# Fermi-level enhancement of vacancy-mediated interdiffusion in n-type Si/SiGe

Donor doping raises the Fermi level of a Si/SiGe stack, and a higher Fermi level raises the equilibrium concentration of negatively charged vacancies. When silicon and germanium exchange places through these vacancies, the interdiffusion coefficient grows with doping. For neutral, singly negative and doubly negative vacancies the derivation below gives

$$
\frac{D}{D_i}=\frac{1+b\,r+g\,r^2}{1+b+g},\qquad
r=\frac{n}{n_i}=\frac{N}{2n_i}+\sqrt{1+\left(\frac{N}{2n_i}\right)^2}.
$$

Here $D$ is the interdiffusion coefficient of the doped alloy and $D_i$ that of the undoped alloy at the same temperature, composition and stress. The electron density is $n$, the intrinsic density at the anneal temperature is $n_i$, and $N$ is the density of ionized donors minus that of ionized acceptors. The ratios $b$ and $g$ compare the contributions of singly and doubly negative vacancies with that of neutral vacancies, all taken in undoped material.

## Premises

1. **Carriers.** Electrons and holes are in equilibrium and follow Boltzmann statistics. The net donor density $N$ is uniform and constant during the anneal.
2. **Charge balance.** Electrons, holes and ionized dopants enter the neutrality condition. The charge of the vacancies is left out of it.
3. **Vacancies.** Vacancies are dilute and have charge $-me$ with $m=0,1,2$, where $e>0$. Sources and sinks throughout the stack keep each charge state at its equilibrium concentration.
4. **Atomic transport.** Silicon and germanium move through vacancies. For each charge state, the diffusivity of each element is proportional to the concentration of that vacancy, with a coefficient that does not depend on doping.
5. **Composition.** The germanium fraction is modulated weakly about a mean $\bar x$. The quantities $n_i$, $b$, $g$ and $D_i$ take their values at $\bar x$. The density of lattice sites $C$ is constant.

## Step 1: from net doping to electron density

Let $E_F$ be the Fermi level and $E_i$ its position in the undoped alloy, measured relative to the same band edges. Boltzmann statistics give

$$
n=n_i\exp\left(\frac{E_F-E_i}{k_BT}\right),\qquad
p=n_i\exp\left(-\frac{E_F-E_i}{k_BT}\right).
$$

Multiplying the two expressions gives $np=n_i^2$. With $r=n/n_i$, the hole density is therefore $p=n_i/r$.

Neutrality requires the positive and negative charge densities to balance:

$$
p+N-n=0.
$$

Inserting $n=n_i r$ and $p=n_i/r$, then dividing by $n_i$, gives

$$
r-\frac1r=\frac{N}{n_i}.
$$

Multiplication by $r$ turns this into a quadratic equation:

$$
r^2-\frac{N}{n_i}\,r-1=0.
$$

Define $s=N/(2n_i)$. The two roots are $s\pm\sqrt{1+s^2}$. Their product is $-1$, so one root is positive and the other negative. An electron density is positive, which selects

$$
r=s+\sqrt{1+s^2}.
$$

Taking the logarithm gives the shift of the Fermi level, because $\ln\left(s+\sqrt{1+s^2}\right)=\operatorname{arsinh}s$:

$$
E_F-E_i=k_BT\,\operatorname{arsinh}\left(\frac{N}{2n_i}\right).
$$

Undoped material has $N=0$, hence $r=1$ and $E_F=E_i$.

## Step 2: from electron density to vacancy concentrations

To form a vacancy of charge $-me$, the crystal moves one host atom to a sink and transfers $m$ electrons from the electron reservoir to the vacancy. Each transferred electron leaves a reservoir whose chemical potential is $E_F$. The formation free energy therefore contains the term $-mE_F$:

$$
G_m(E_F)=G_m(E_i)-m\,(E_F-E_i).
$$

Temperature, composition and stress are the same in the doped and the undoped alloy, so the remaining parts of $G_m$ cancel in a comparison of the two.

For dilute vacancies the equilibrium concentration $c_m$ is proportional to $\exp(-G_m/k_BT)$. The prefactor counts sites, spin states and local atomic arrangements, and it is the same in both materials. Writing $c_m^i$ for the concentration in undoped material, we obtain

$$
\frac{c_m}{c_m^i}
=\exp\left[\frac{m(E_F-E_i)}{k_BT}\right]
=\left(\frac{n}{n_i}\right)^m=r^m.
$$

The three charge states thus follow

$$
c_0=c_0^i,\qquad c_1=c_1^i\,r,\qquad c_2=c_2^i\,r^2.
$$

Doping leaves the neutral vacancy concentration unchanged. It adds charged vacancies to the neutral population; it does not convert a fixed total from one charge state to another.

## Step 3: from vacancies to interdiffusion

Let $x$ be the germanium fraction and $z$ the growth direction. The atomic densities are $C_{\rm Ge}=Cx$ and $C_{\rm Si}=C(1-x)$. Because their sum is constant, their gradients are opposite. The fluxes measured relative to the lattice are

$$
J_{\rm Ge}=-D_{\rm Ge}\,C\frac{\partial x}{\partial z},\qquad
J_{\rm Si}=+D_{\rm Si}\,C\frac{\partial x}{\partial z}.
$$

Here $D_{\rm Ge}$ and $D_{\rm Si}$ are the intrinsic diffusivities of the two elements, including the thermodynamic factor of the alloy. In this name, “intrinsic” refers to the lattice frame and not to the absence of doping.

The interdiffusion coefficient is defined in the frame where the total atomic flux vanishes. If the lattice moves with velocity $v$ in that frame, then

$$
J_{\rm Ge}+J_{\rm Si}+Cv=0.
$$

The germanium flux in this frame is the lattice-frame flux plus the part carried by the moving lattice:

$$
\begin{aligned}
\tilde J_{\rm Ge}&=J_{\rm Ge}+Cx\,v\\
&=(1-x)J_{\rm Ge}-xJ_{\rm Si}\\
&=-\left[(1-x)D_{\rm Ge}+xD_{\rm Si}\right]C\frac{\partial x}{\partial z}.
\end{aligned}
$$

The bracket is the interdiffusion coefficient:

$$
D=(1-x)D_{\rm Ge}+xD_{\rm Si}.
$$

By premise 4, each element has a diffusivity that is a sum over vacancy charge states:

$$
D_{\rm Ge}=\sum_{m=0}^{2}h_{{\rm Ge},m}\frac{c_m}{C},\qquad
D_{\rm Si}=\sum_{m=0}^{2}h_{{\rm Si},m}\frac{c_m}{C}.
$$

The coefficients $h$ contain the jump length, the exchange rate, the correlation factor and the thermodynamic factor. Inserting both sums into $D$, evaluated at $x=\bar x$, gives

$$
D=\sum_{m=0}^{2}K_m c_m,\qquad
K_m=\frac{(1-\bar x)h_{{\rm Ge},m}+\bar x\,h_{{\rm Si},m}}{C}.
$$

The two elements may have different exchange rates with the same vacancy. Their combination is still linear in each $c_m$, so one coefficient $K_m$ per charge state suffices.

## Step 4: the enhancement ratio

Define the contribution of charge state $m$ in undoped material as $D_m^i=K_mc_m^i$. Step 2 then gives

$$
D=D_0^i+D_1^i\,r+D_2^i\,r^2.
$$

Setting $r=1$ gives the undoped value

$$
D_i=D_0^i+D_1^i+D_2^i.
$$

With $D_0^i>0$, the contribution ratios are

$$
b=\frac{D_1^i}{D_0^i},\qquad g=\frac{D_2^i}{D_0^i}.
$$

Dividing $D$ by $D_i$ and cancelling $D_0^i$ yields

$$
\boxed{\frac{D}{D_i}=\frac{1+b\,r+g\,r^2}{1+b+g}}.
$$

The ratios $b$ and $g$ compare products of mobility and concentration. They are not ratios of vacancy concentrations unless the coefficients $K_m$ are equal.

## What the formula implies

**Bounds.** The result is a weighted mean of $1$, $r$ and $r^2$, with weights $1/(1+b+g)$, $b/(1+b+g)$ and $g/(1+b+g)$. For net donors $r>1$, so the enhancement lies between $1$ and $r^2$.

**Weak doping.** For $N\ll n_i$, the square root contributes no term linear in $s$. Hence $r=1+s+O(s^2)$ and $r^2=1+2s+O(s^2)$, which gives

$$
\frac{D}{D_i}=1+\frac{b+2g}{1+b+g}\,\frac{N}{2n_i}+O\left(\frac{N^2}{n_i^2}\right).
$$

**Strong doping.** Within the premises, $r$ approaches $N/n_i$ as $N/n_i$ grows. If $g>0$, the quadratic term dominates in this limit:

$$
\frac{D}{D_i}\to\frac{g}{1+b+g}\left(\frac{N}{n_i}\right)^2 .
$$

**Local exponent.** On logarithmic axes, the slope of $D$ against $n$ at fixed temperature is

$$
\frac{d\ln D}{d\ln r}=\frac{b\,r+2g\,r^2}{1+b\,r+g\,r^2}.
$$

This is the mean of $m$, the number of extra electrons on a vacancy relative to its neutral state, weighted by the contribution of each charge state to interdiffusion. It lies between 0 and 2.

**Net acceptors.** Changing the sign of $N$ replaces $r$ by $1/r$, because $\sqrt{1+s^2}-s=1/(\sqrt{1+s^2}+s)$. For the three charge states assumed here, net acceptor doping therefore slows interdiffusion.

## Extracting the two ratios from doped samples

Let $Q=D/D_i$. Subtracting 1 from the boxed result gives

$$
Q-1=\frac{b(r-1)+g(r^2-1)}{1+b+g}.
$$

For $r\ne1$, division by $r-1$ produces a straight line in $r+1$:

$$
\frac{Q-1}{r-1}=w_1+w_2(r+1),\qquad
w_1=\frac{b}{1+b+g},\quad w_2=\frac{g}{1+b+g}.
$$

The intercept is $w_1$ and the slope is $w_2$. Since $1-w_1-w_2=1/(1+b+g)$, the contribution ratios follow from

$$
b=\frac{w_1}{1-w_1-w_2},\qquad
g=\frac{w_2}{1-w_1-w_2}.
$$

Two different doping levels, each with $r\ne1$, and one undoped reference determine both ratios at a given temperature and mean composition.

## From diffusivity to superlattice decay

Consider one harmonic of the composition profile in a superlattice of period $\Lambda$:

$$
x(z,t)=\bar x+A(t)\cos\left(\frac{2\pi z}{\Lambda}\right).
$$

For small $A$, conservation of germanium gives $\partial x/\partial t=D\,\partial^2x/\partial z^2$ to first order in $A$. The second derivative of the cosine is $-4\pi^2/\Lambda^2$ times the cosine. Hence

$$
\frac{dA}{dt}=-\frac{4\pi^2D}{\Lambda^2}A,\qquad
\frac{A(t)}{A(0)}=\exp\left(-\frac{4\pi^2Dt}{\Lambda^2}\right).
$$

Setting the amplitude ratio to $1/2$ gives the half-life

$$
t_{1/2}=\frac{\Lambda^2\ln2}{4\pi^2D}.
$$

At fixed period, the half-life is inversely proportional to $D$. Doping therefore divides it by the enhancement ratio $D/D_i$.

## Numerical illustration: an antimony-doped superlattice at 800 °C

Take a model Si/SiGe superlattice with a period of 10 nm, annealed for 3600 s at 800 °C, which is 1073.15 K. Antimony supplies a uniform density of ionized donors, 10¹⁹ cm⁻³, and there are no acceptors. The model has these assumed parameters at the anneal temperature and mean composition:

- intrinsic carrier density $n_i$: 3 × 10¹⁸ cm⁻³;
- contribution ratios: $b$ = 0.8 and $g$ = 0.2;
- undoped interdiffusion coefficient $D_i$: 10⁻¹⁸ cm²/s.

**Electron density.** The doping parameter is $s=N/(2n_i)$ = 1.67. It gives $r$ = 3.61, an electron density of 1.08 × 10¹⁹ cm⁻³ and a Fermi-level shift $E_F-E_i$ of 119 meV.

**Enhancement.** Inserting $r$, $b$ and $g$ into the boxed formula gives $D/D_i$ = 3.25. The doped interdiffusion coefficient is 3.25 × 10⁻¹⁸ cm²/s.

The contributions of the three charge states, each divided by the total $D$ of its column, are:

| Vacancy charge | Share in undoped alloy | Share in doped alloy |
|---|---:|---:|
| neutral | 0.500 | 0.154 |
| singly negative | 0.400 | 0.445 |
| doubly negative | 0.100 | 0.401 |

The doubly negative vacancy has the smallest share in the undoped model and a larger share than the neutral vacancy in the doped model. The local exponent $d\ln D/d\ln r$ at this doping is 1.25.

The doubly negative contribution starts as the smallest of the three and becomes the largest, overtaking the singly negative one at $N$ = 1.1 × 10¹⁹ cm⁻³, slightly above the doping of the example. The plot shows $D/D_i$ and its three parts against the net donor density, with $n_i$ = 3 × 10¹⁸ cm⁻³, $b$ = 0.8 and $g$ = 0.2 held fixed. The neutral part stays constant, so the rise of the total comes entirely from the charged vacancies.

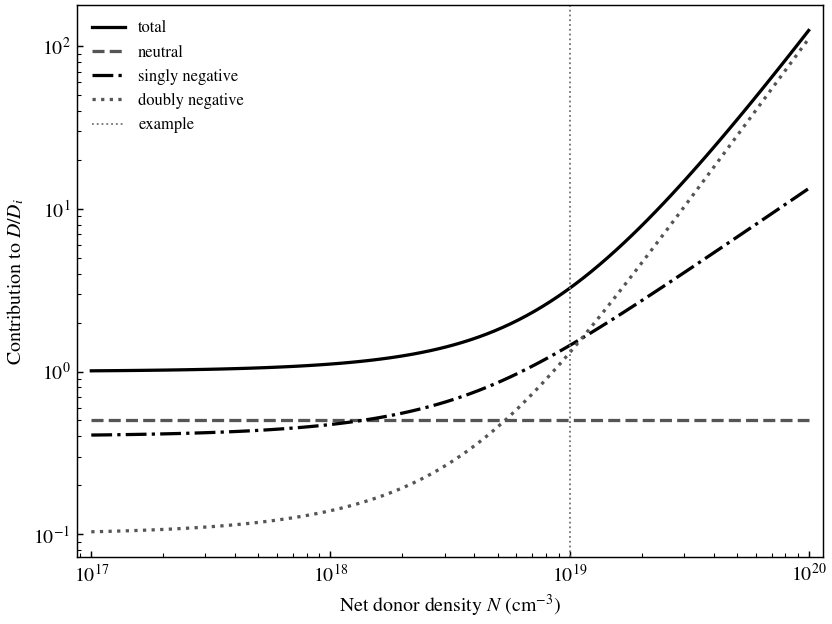

**Profile decay.** After the anneal, the fundamental harmonic retains a fraction 0.868 of its initial amplitude in the undoped model and 0.630 in the antimony-doped model. The half-life falls from 4.88 h to 1.50 h. The ratio of these half-lives is the enhancement 3.25, so an anneal that produces a given decay in the undoped model must be shortened by this factor to produce the same decay in the doped one.